Gauge covariance of the Schrödinger equation and the response of a gated interferometer

An electron wave packet is divided between two arms. While it lies beneath a gate on one arm, where the electric field vanishes, a voltage pulse is applied to that gate. How does the probability at an output port respond, in sign and in size, when one condition is changed? We vary the height of the pulse, the potential common to both arms, the gauge, the speed of the electron and the timing of the gate. As long as the packets meet no field, the answers follow from the way the Schrödinger equation transforms under a change of gauge.

1. The transformation

We use SI units and consider a spinless, nonrelativistic particle of mass m and charge q. For an electron q = −e, with e > 0. The electromagnetic field is classical and prescribed, with E = −∇φ − ∂A/∂t and B = ∇ × A. A static potential energy V(r), which takes no part in gauge transformations, confines the particle. Wave functions are normalized and vanish at infinity. With p = −iħ∇,

iħ ∂ψ/∂t = Hψ,   H = K + qφ,   K = Π²/2m + V,   Π = p − qA.   (1)

We call Π the kinetic momentum and K the energy operator, to distinguish it from the Hamiltonian H.

Let χ(r,t) be real and single-valued, smooth in r, and continuous and piecewise smooth in t. The gauge transformation is

A′ = A + ∇χ,   φ′ = φ − ∂χ/∂t,   ψ′ = Gψ,   G = exp(iqχ/ħ).   (2)

It leaves B unchanged because a gradient has no curl, and it leaves E unchanged because the two mixed derivatives of χ cancel. Since χ is real, G is unitary.

The product rule gives p(Gψ) = G(p + q∇χ)ψ. The extra term cancels the one in −qA′, so that

Π′ψ′ = (p − qA − q∇χ)Gψ = GΠψ.   (3)

This holds for any ψ, and therefore Π′ = GΠG†. Applying it twice, and noting that V commutes with G, we obtain

K′ = GKG†,   H′ = K′ + qφ′ = GHG† − q ∂χ/∂t.   (4)

An operator that transforms like Π or K is called covariant. The additional term in H′ is the one that the time derivative of ψ′ requires. If ψ solves (1), then

iħ ∂ψ′/∂t = G iħ ∂ψ/∂t − q(∂χ/∂t)Gψ = (GHG† − q ∂χ/∂t)ψ′ = H′ψ′.   (5)

The Schrödinger equation thus keeps its form. For the time-evolution operator, defined by ψ(t) = U(t,t₀)ψ(t₀), the same statement reads U′(t,t₀) = G(t)U(t,t₀)G†(t₀). A transition amplitude is unchanged when the initial state is transformed with G(t₀) and the final state with G(t). By (4), the eigenstates of K transform in this way and keep their eigenvalues.

The probability density is ρ = |ψ|² and the probability current is j = Re(ψ*Πψ)/m. By (2) and (3), the factor G cancels against its conjugate in both. Taking the mean of each operator in the state of its own gauge, we have

ρ′ = ρ,   j′ = j,   ⟨K′⟩ = ⟨K⟩,   ⟨H′⟩ = ⟨H⟩ − q⟨∂χ/∂t⟩.   (6)

The rate of change of ⟨K⟩ can therefore be written without reference to a gauge. Ehrenfest's theorem gives d⟨K⟩/dt = ⟨∂K/∂t⟩ + (i/ħ)⟨[qφ, K]⟩. The first operator is ∂K/∂t = −(q/2m)(Π·∂A/∂t + ∂A/∂t·Π). With [φ, Π] = iħ∇φ, the second is −(q/2m)(Π·∇φ + ∇φ·Π). Their sum contains the electric field:

d⟨K⟩/dt = (q/2m)⟨Π·E + E·Π⟩ = q ∫ j·E d³r.   (7)

Thus ⟨K⟩ changes by the work of the field and stays constant while E vanishes on the packet.

2. The interferometer

The model consists of two identical single-mode semiconductor channels, labelled n = 1, 2, with a coordinate x along each. One electron moves through them coherently and without scattering, with an assumed effective mass m = 0.07 mₑ. The energy of the transverse mode is the zero of energy. A splitter prepares the amplitudes ψₙ = uₙ/√2, where u₁ and u₂ are normalized and are equal ahead of the gates. A recombiner, taken to act alike on all wave numbers, sends (ψ₁ ± iψ₂)/√2 to two output ports. The probability at the port with the plus sign is

P = ¼ ∫ |u₁ + iu₂|² dx = ½(1 + |C| sin Θ),   C = ∫ u₂*u₁ dx = |C| exp(iΘ).   (8)

We call |C| the contrast; Θ is the phase of arm 1 relative to arm 2. The overlap is evaluated beyond the gates, where the potentials vanish. Both packets evolve there with the same unitary operator, so C is constant. At fixed contrast, P increases with Θ for −π/2 < Θ < π/2.

The gates are described electrostatically: A = 0 and φ = φₙ(t)g(x) in arm n. The profile g equals 1 on a plateau |x| < L/2 and falls to zero in narrow edge regions on either side. We assume L = 4000 nm, and we take φₙ to be the voltage on gate n multiplied by an assumed lever arm η = 0.5. The electric field along an arm is confined to the edges.

Let f(x,t) be the packet that would travel along either arm with both gates grounded. At t = 0 we take

f = (2π)^(−1/2) ∫ a(k) exp[ik(x − x₀)] dk,   a(k) = (2σ²/π)^(1/4) exp[−σ²(k − k₀)²].

This is a Gaussian centred at x₀, with an assumed rms width σ = 200 nm. Its centre moves at v = ħk₀/m = 2 × 10⁵ m/s, and its width grows as σ(t) = σ[1 + (ħt/2mσ²)²]^(1/2). Its mean energy is

K₀ = (ħ²/2m)(k₀² + 1/4σ²) = 7.96 meV.

In the reference condition gate 2 is grounded, and gate 1 receives a rectangular pulse of 0.1 mV during 0 < t < τ, with τ = 4 ps. The plateau potential is then φ₀ = 0.0500 mV. We centre the passage on the pulse by choosing x₀ = −vτ/2. During the pulse the centre of the packet stays at least (L − vτ)/2 from either edge, so the probability outside the plateau is at most

w = erfc[(L − vτ)/(2√2 σ(τ))] = 1.6 × 10⁻¹⁵.   (9)

As a premise for the pulsed cases we set this probability to zero. Each packet then sweeps out a simply connected tube in space and time within which E and B vanish.

In such a tube the integral Λₙ = ∫(A·dr − φ dt), taken from the splitter to a given point and time, does not depend on the path. It follows that A = ∇Λₙ and φ = −∂Λₙ/∂t. The potentials in the tube are the gauge transform (2) of vanishing potentials, with χ = Λₙ, and (5) supplies the solution at once: uₙ = exp(iqΛₙ/ħ)f. At the recombiner,

|C| = 1,   Θ = (q/ħ)(Λ₁ − Λ₂) = (q/ħ) ∮ (A·dr − φ dt).   (10)

The loop runs forward along the history of the packet in arm 1 and back along that in arm 2. A gauge transformation adds ∮dχ = 0 to the integral. The potentials can be removed in either tube separately, but when Θ ≠ 0 no single-valued χ removes them in both.

With A = 0, equation (10) becomes the electric Aharonov–Bohm phase

Θ = −(q/ħ) ∫ (φ₁ − φ₂) dt.   (11)

For the electron in the reference condition, Θ₀ = eφ₀τ/ħ = 0.304 rad and P₀ = 0.650. By (7), ⟨K⟩ remains K₀ throughout. Half of the probability lies under gate 1, so during the pulse ⟨H⟩ = K₀ − eφ₀/2. Each change below starts from this condition.

3. Responses

Change 1: the pulse is raised to 0.12 mV.

Prediction. A positive gate lowers the potential energy of the electron. Since a state of energy ℰ evolves as exp(−iℰt/ħ), a lower energy advances the phase of arm 1. A higher pulse therefore increases Θ in proportion to the voltage. The reference point lies on the rising part of the sine, so P increases. The sine is concave there, so the increase should be somewhat smaller than the linear estimate δP = ½ cos Θ₀ δΘ.

Calculation. Equation (11) gives δΘ = 0.0608 rad, and the linear estimate is δP = 0.0290. Equation (8) gives δP = 0.0287, so that P = 0.678. The contrast and ⟨K⟩ are unchanged. Since (11) contains the area of the pulse, lengthening it by the same factor has the same effect, provided the packet stays on the plateau. Reversing the polarity of the reference pulse, or the sign of q, reverses Θ and gives P = 1 − P₀ = 0.350.

Change 2: a further pulse of 1 mV is added to both gates during 0 < t < τ.

Prediction. The added pulse creates new fields at the edges, but the packets are not there. Where they are, it adds the same uniform potential φc in both arms. This is the transformation (2) with χ = −φc t during the pulse and χ = −φc τ after it. By (6), P and ⟨K⟩ cannot respond, whereas ⟨H⟩ shifts by −q ∂χ/∂t = qφc. For the electron and a positive pulse the shift is downward.

Calculation. Here φc = 0.500 mV. The arms acquire the phases e(φ₀ + φc)τ/ħ = 3.342 rad and eφcτ/ħ = 3.039 rad. Their difference is 0.304 rad, as before, and P remains 0.650. During the pulse ⟨H⟩ is shifted by −0.500 meV relative to the reference condition. The added voltage is larger than the reference pulse itself, yet it contributes nothing to the signal.

Change 3: the apparatus is left alone, and the scalar potential is removed by a change of gauge.

Prediction. Choose χ(r,t) = ∫₀ᵗ φ(r,t₁) dt₁, so that φ′ = 0 everywhere. Equation (11) no longer applies, because it presupposes A = 0. Equation (10) does apply and is gauge invariant, so the whole phase must reappear in the vector potential, and P must keep its value. The negative potential energy drops out of the Hamiltonian, so ⟨H⟩ should rise during the pulse.

Calculation. In arm 2, χ = 0. In arm 1, χ = φ₀t g(x) during the pulse and χ = φ₀τ g(x) after it. After the pulse there remains a static vector potential along the arm,

A′ = φ₀τ dg/dx,

which is confined to the edges and produces no field. On the plateau both potentials vanish, and the packet acquires no extra phase there. It crossed the entrance edge before the pulse, when A′ was zero. It crosses the exit edge afterwards, and there g falls from 1 to 0. Hence

Θ = (q/ħ) ∫ A′ dx = (q/ħ)φ₀τ(0 − 1) = eφ₀τ/ħ = 0.304 rad,

where the integral covers the exit edge. During the pulse (6) gives the shift −q⟨∂χ/∂t⟩ = eφ₀/2 = 0.0250 meV, so that ⟨H′⟩ = K₀. The phase is collected during the pulse in one gauge and at the exit edge in the other. The time and place at which it accumulates depend on the gauge; its value at the recombiner does not.

Change 4: the speed of the electron is doubled, with the passage still centred on the pulse.

Prediction. The pulse multiplies the packet in arm 1 by a factor that is independent of x, and hence multiplies every Fourier component by the same number. Neither v nor m appears in (11). There should be no response as long as the faster packet stays on the plateau during the pulse.

Calculation. The mean energy rises to 31.8 meV, and the distance covered during the pulse becomes 1600 nm. The bound (9) is now 2.2 × 10⁻⁹, which we again set to zero. Then Θ = 0.304 rad and P = 0.650, with full contrast.

Change 5: gate 1 is held at its reference voltage throughout the passage.

Prediction. The packet now crosses both edges while the field is present, so the premise of (10) is lost. By (7), the electron in arm 1 gains the energy eφ₀ on entering and gives it back on leaving. Its wave number is larger under the gate, so Θ is again positive. The potential now acts for the transit time, about L/v, in place of τ. We expect

Θ ≈ κL = 1.519 rad,   with κ = eφ₀/ħv.

This exceeds Θ₀ by the factor L/vτ = 5.0 and is still below π/2, so P should rise. In contrast to Change 4, doubling the speed should now about halve the phase. Because the phase depends on speed, the components of the packet acquire different phases, and the contrast should fall below 1.

Calculation. For this change and the next we take the edges as abrupt steps. In a static potential a component of wave number k outside the gate has, on the plateau, the wave number

k₊ = (k² + 2meφ₀/ħ²)^(1/2).

Matching the wave function and its slope at a step gives the reflection probability [(k₊ − k)/(k₊ + k)]², which is 2.5 × 10⁻⁶ at k = k₀. We omit the reflected waves as a further premise, and we take integrals over k in the range |k − k₀| < 4/σ. Each component in arm 1 then gains the phase

(k₊ − k)L = eφ₀L/ħv̄,   v̄ = ħ(k + k₊)/2m,

where the second form follows from k₊² − k² = 2meφ₀/ħ². The overlap is

C = ∫ a(k)² exp[i(k₊ − k)L] dk.   (12)

Numerical integration gives Θ = 1.518 rad, |C| = 0.9995 and P = 0.999. At twice the speed it gives Θ = 0.759 rad and P = 0.844. The slope of the phase with respect to k is −L(1 − k/k₊). A phase with negative slope moves a packet forward, so at the reference speed the packet in arm 1 emerges ahead of its partner by L(1 − k/k₊) = 12.5 nm, evaluated at k₀. The pulse of the reference condition produces no such displacement.

Change 6: gate 1 is switched on at t = 0, as in the reference condition, but stays on until the packet has left.

Prediction. The switching does no work, since E = 0 on the plateau. The packet then crosses one edge with the field present, and across this edge ∫E dx = φ₀. By (7), the energy of the electron in arm 1 changes by qφ₀ = −eφ₀. It leaves more slowly than it entered.

To estimate the phase, treat the packet as rigid and moving at the speed v. At t = 0 its centre is a distance d = (L + vτ)/2 from the exit. A part lying a distance ξ ahead of the centre remains under the gate for the time (d − ξ)/v and collects the phase κ(d − ξ). The gradient of this phase lowers the wave number by κ and the energy by ħvκ = eφ₀, in agreement with (7). Averaging over the Gaussian distribution of ξ gives

C ≈ exp(iκd) exp(−κ²σ²/2).

We expect Θ ≈ 0.912 rad and |C| ≈ 0.9971. Since vτ < d < L, the phase and the probability P should lie between their values in the reference condition and in Change 5.

Calculation. The spectrum a is now prescribed on the plateau. A component with wave number k₊ there has the energy ħ²k₊²/2m − eφ₀, which is conserved for t > 0, and it emerges with wave number k. Continuity of the phase at the exit gives it the factor exp[i(k₊ − k)d]. Conservation of current multiplies its amplitude by (k₊/k)^(1/2), and the change of integration variable contributes dk₊/dk = k/k₊. The outgoing spectrum and the overlap are therefore

b(k) = a(k₊)(k/k₊)^(1/2) exp[i(k₊ − k)d],   C = ∫ a(k)b(k) dk.   (13)

Numerical integration gives Θ = 0.912 rad, |C| = 0.9969 and P = 0.894. The mean of ħ²k²/2m over |b|² differs from K₀ by −0.0500 meV, which equals qφ₀. By (6), this change of ⟨K⟩ in arm 1 is the same in every gauge, unlike the shifts of ⟨H⟩ in Changes 2 and 3.

4. Comparison

The results for the model are collected below.

Condition | Θ (rad) | Contrast | P
Reference pulse | 0.304 | 1 | 0.650
Higher pulse | 0.365 | 1 | 0.678
Reversed pulse | -0.304 | 1 | 0.350
Common pulse added | 0.304 | 1 | 0.650
Gauge with φ′ = 0 | 0.304 | 1 | 0.650
Pulse, doubled speed | 0.304 | 1 | 0.650
Static gate | 1.518 | 0.9995 | 0.999
Static gate, doubled speed | 0.759 | 1.0000 | 0.844
Gate left on during exit | 0.912 | 0.9969 | 0.894

In the first six rows the packets meet no field. The gates leave ⟨K⟩ unchanged, the contrast is 1, and P is fixed by the loop integral (10), whatever value ⟨H⟩ takes. In the last three rows the field does work on the packet in arm 1, the phase depends on the speed, and the contrast is below 1. A static gate and a pulsed gate both shift P, and their different responses to the speed of the electron distinguish them.

The reference pulse, the static gate and the gate left on during exit are compared in the figure, which shows the phase Θ against the speed v at fixed φ₀ = 0.0500 mV, L = 4000 nm, τ = 4 ps and σ = 200 nm. The pulse gives Θ₀ = 0.304 rad at every speed shown, whereas the phase of the static gate falls nearly as 1/v, from 1.518 to 0.759 rad as the speed doubles. With the gate left on during exit, the packet meets the field at one edge only, and its phase, close to κd = (Θ₀ + κL)/2, lies about midway between the other two.

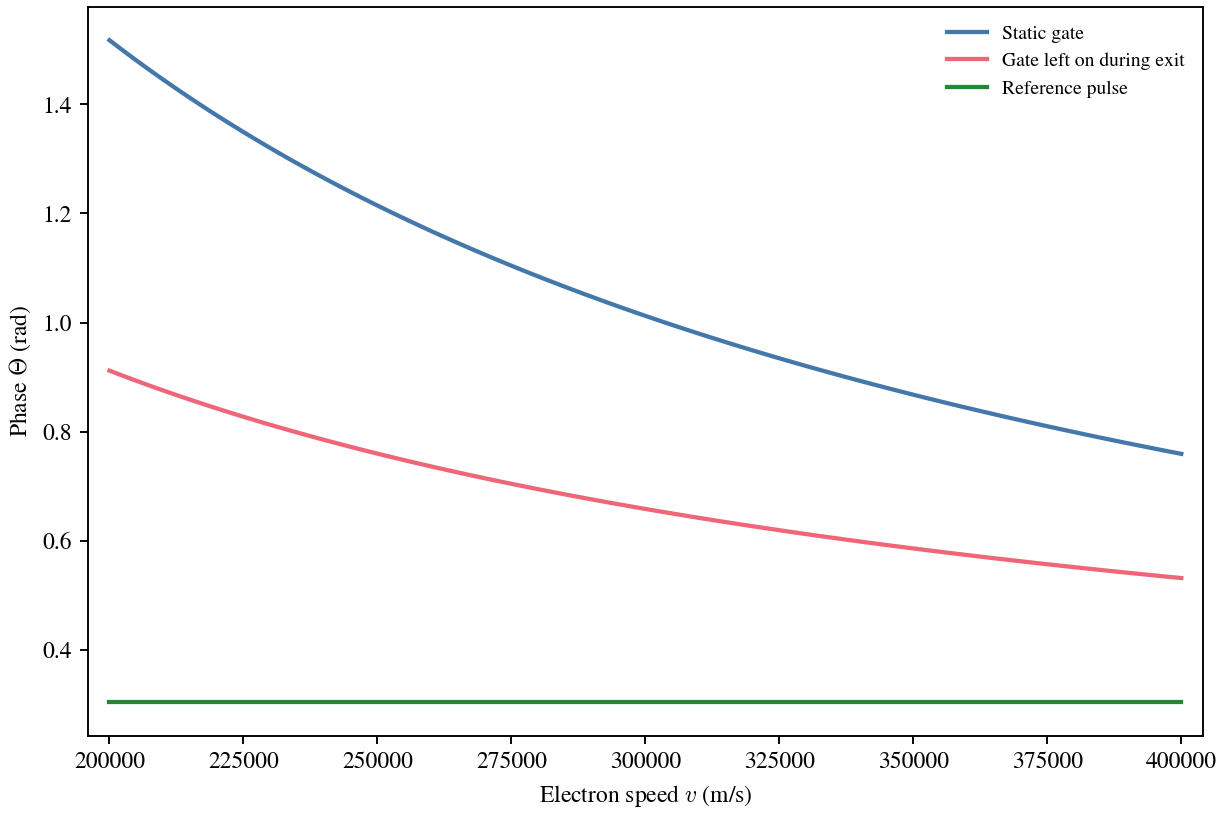

